\section*{Field-emission resonances above Ag(111): what does the image potential do to the triangular-well series?}

\textbf{Question.} For a scanning tunnelling microscope above Ag(111), at a field $F$ near 1~V/nm, I use the triangular-well series
\begin{equation}
eV_n=\phi+\left(\frac{\hbar^2}{2m}\right)^{1/3}\left[\frac{3\pi eF}{2}\left(n-\frac14\right)\right]^{2/3},\qquad n=1,2,\dots
\label{eq:series}
\end{equation}
It leaves out the attraction between the electron and its image in the metal. At zero field that attraction alone gives a series $-(0.85\ \mathrm{eV})/(n+a)^2$. Where does the omission enter the derivation, and how far do the levels move when the image potential is put back?

\subsection*{Answer}

To first order, level $n$ moves down by
\begin{equation}
|\delta\varepsilon_n|=\frac{C\,eF}{2\varepsilon_n}\left[\ln\!\left(12\pi\left(n-\tfrac14\right)\right)+\gamma\right],\qquad C=\frac{e^2}{16\pi\varepsilon_0},
\label{eq:answer}
\end{equation}
where $\varepsilon_n=eV_n-\phi$ is taken from \eqref{eq:series} and $\gamma$ is Euler's constant. At 1~V/nm this is 0.90~eV for $n=1$ and 0.39~eV for $n=5$.

\subsection*{Premises and conventions}

Let $e>0$, and let $z$ point from the surface at $z=0$ towards the tip. The sample is positive, so the tip's Fermi level lies $eV$ above that of the sample. Energies $\varepsilon$ are counted from the vacuum level at the surface in the absence of the image potential, which is $\phi$ above the sample's Fermi level. A resonance occurs when the tip's Fermi level meets a level of the well, hence $eV_n=\phi+\varepsilon_n$.

The surface is modelled as a perfectly reflecting wall and a perfect conductor, both with their plane at $z=0$. The electron has the free mass $m$ and no momentum along the surface. The field is held fixed, and the tip, beyond the outer turning point, enters through $F$ alone. The work function shifts every $eV_n$ equally, so the level shifts below need no value of $\phi$.

\subsection*{Where the assumption enters}

The series follows from the potential energy $U(z)=eFz$. Define
\begin{equation}
\ell=\left(\frac{\hbar^2}{2meF}\right)^{1/3},\qquad s=\frac{\varepsilon}{eF\ell}.
\end{equation}
The wave number is $k=\sqrt{s-z/\ell}\,/\ell$. In the WKB approximation the barrier returns the wave with the phase
\begin{equation}
\phi_B=2\int_0^{s\ell}k\,dz-\frac{\pi}{2}=\frac43s^{3/2}-\frac{\pi}{2},
\label{eq:phib}
\end{equation}
where $-\pi/2$ comes from the soft turning point. The hard wall gives $\phi_C=\pi$. The phase rule $\phi_C+\phi_B=2\pi n$ then yields
\begin{equation}
s_n=\left[\frac{3\pi}{2}\left(n-\frac14\right)\right]^{2/3},\qquad \varepsilon_n=eF\ell\,s_n,
\label{eq:sn}
\end{equation}
which is \eqref{eq:series}. The assumption sits in $U$, and through $k$ it fixes $\phi_B$. With the image potential kept,
\begin{equation}
U(z)=eFz-\frac{C}{z}.
\label{eq:full}
\end{equation}

\subsection*{The first correction}

First-order perturbation theory gives
\begin{equation}
\delta\varepsilon_n=-C\int_0^\infty\frac{|\psi_n|^2}{z}\,dz=-\frac{C}{\ell}\int_0^\infty\frac{\rho_n(x)}{x}\,dx,\qquad x=\frac{z}{\ell}.
\end{equation}
For large $s_n$ the normalised WKB density is
\begin{equation}
\rho_n(x)=\frac{\sin^2\theta(x)}{\sqrt{s_n}\sqrt{s_n-x}},\qquad \theta(x)=\int_0^x\sqrt{s_n-x'}\,dx',
\end{equation}
for $0<x<s_n$. Replacing $\sin^2\theta$ by its mean $1/2$ everywhere would make the integral diverge at the wall. So split it at a point $d$ with $s_n^{-1/2}\ll d\ll s_n^{1/4}$.

Below $d$, $\theta\simeq\sqrt{s_n}\,x$ and $\sqrt{s_n-x}\simeq\sqrt{s_n}$:
\begin{equation}
\frac1{s_n}\int_0^d\frac{\sin^2(\sqrt{s_n}\,x)}{x}\,dx\simeq\frac{1}{2s_n}\left[\ln(2\sqrt{s_n}\,d)+\gamma\right].
\end{equation}
Above $d$, the mean value may be used:
\begin{equation}
\frac{1}{2\sqrt{s_n}}\int_d^{s_n}\frac{dx}{x\sqrt{s_n-x}}\simeq\frac1{2s_n}\ln\frac{4s_n}{d}.
\end{equation}
The cut $d$ cancels in the sum:
\begin{equation}
\delta\varepsilon_n\simeq-\frac{C}{2s_n\ell}\left[\ln\!\left(8s_n^{3/2}\right)+\gamma\right].
\end{equation}
Inserting \eqref{eq:sn} gives \eqref{eq:answer}, with a negative sign for $\delta\varepsilon_n$.

The derivation took $s_n$ large, so the low levels need a check. With the Airy function that solves the triangular well, numerical integration gives a first-order shift of magnitude 0.893~eV for $n=1$, against 0.904~eV from \eqref{eq:answer}. For $n=5$ the two values are 0.388 and 0.388~eV.

\subsection*{How large it is at 1 V/nm}

Here $\ell=0.336$~nm and $C=0.360$~eV\,nm. The last column of the table comes from diagonalising the Hamiltonian with the potential \eqref{eq:full} in the functions $z\,e^{-2z/\ell}L_j^{(1)}(4z/\ell)$, $j=0,\dots,39$, where $L_j^{(1)}$ are associated Laguerre polynomials. All energies are in eV.

\begin{center}
\begin{tabular}{ccccc}
$n$ & $\varepsilon_n$ & $\delta\varepsilon_n$ & $\varepsilon_n+\delta\varepsilon_n$ & diagonalised\\
\hline
1 & $0.78$ & $-0.90$ & $-0.12$ & $-0.56$\\
2 & $1.37$ & $-0.62$ & $0.75$ & $0.65$\\
3 & $1.86$ & $-0.51$ & $1.35$ & $1.31$\\
4 & $2.28$ & $-0.44$ & $1.85$ & $1.82$\\
5 & $2.67$ & $-0.39$ & $2.28$ & $2.27$
\end{tabular}
\end{center}

For $n=1$ the correction exceeds $\varepsilon_1$ itself, so the level drops below the vacuum level. First order is then not enough: it supplies 67 percent of the full displacement from $\varepsilon_1$. For $n=5$ the share is 96 percent. These numbers belong to the reflecting-wall model of the surface.

The field $F$ is varied in the figure, which shows how far the levels $n=1$ and $n=5$ lie below $\varepsilon_n$, to first order and after diagonalisation. For $n=1$ the first-order shift stays well short of the full displacement over the whole range, while for $n=5$ the two curves remain close together.

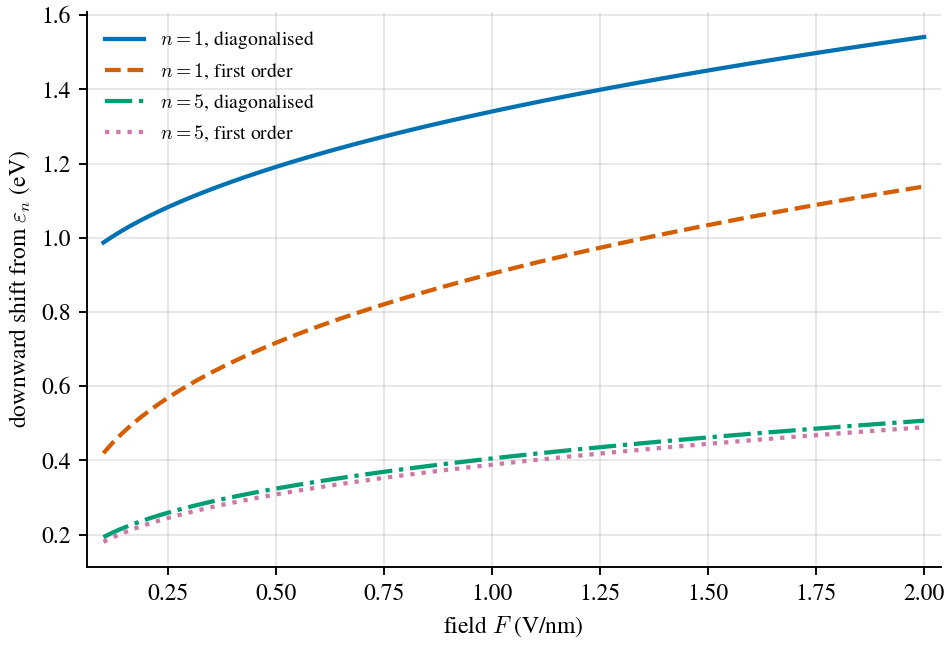

The shift also affects a field read from the level spacing. It is smaller for $n=5$ than for $n=4$, so it widens the gap between them. Since \eqref{eq:series} makes that gap proportional to $F^{2/3}$, fitting it to the first-order levels returns
\begin{equation}
F_{\rm fit}=F\left[\frac{\varepsilon_5+\delta\varepsilon_5-\varepsilon_4-\delta\varepsilon_4}{\varepsilon_5-\varepsilon_4}\right]^{3/2},
\end{equation}
which is 1.19~V/nm when the true field is 1~V/nm.

\subsection*{The link to the zero-field series}

Because $\varepsilon_n\propto F^{2/3}$, the ratio $|\delta\varepsilon_n|/\varepsilon_n$ at fixed $n$ grows as $F^{-1/3}$ when the field falls. The correction therefore cannot be followed to $F=0$. There the image potential has to be in $\phi_B$ from the start. For $\varepsilon<0$ and $F=0$,
\begin{equation}
\int_0^{C/|\varepsilon|}k\,dz=\frac{\pi C}{2}\sqrt{\frac{2m}{\hbar^2|\varepsilon|}},\qquad \phi_B=2\int_0^{C/|\varepsilon|}k\,dz-\pi .
\end{equation}
The constant $-\pi$ is the convention that makes $\phi_C=\pi$ reproduce the hydrogen-like levels of a hard wall. The same phase rule now gives
\begin{equation}
\varepsilon_n=-\frac{mC^2}{2\hbar^2(n+a)^2}=-\frac{0.85\ \mathrm{eV}}{(n+a)^2},\qquad a=\frac12\left(1-\frac{\phi_C}{\pi}\right).
\end{equation}
Thus the phase rule joins the two series: \eqref{eq:phib} keeps the field and drops the image potential, while the zero-field phase does the reverse.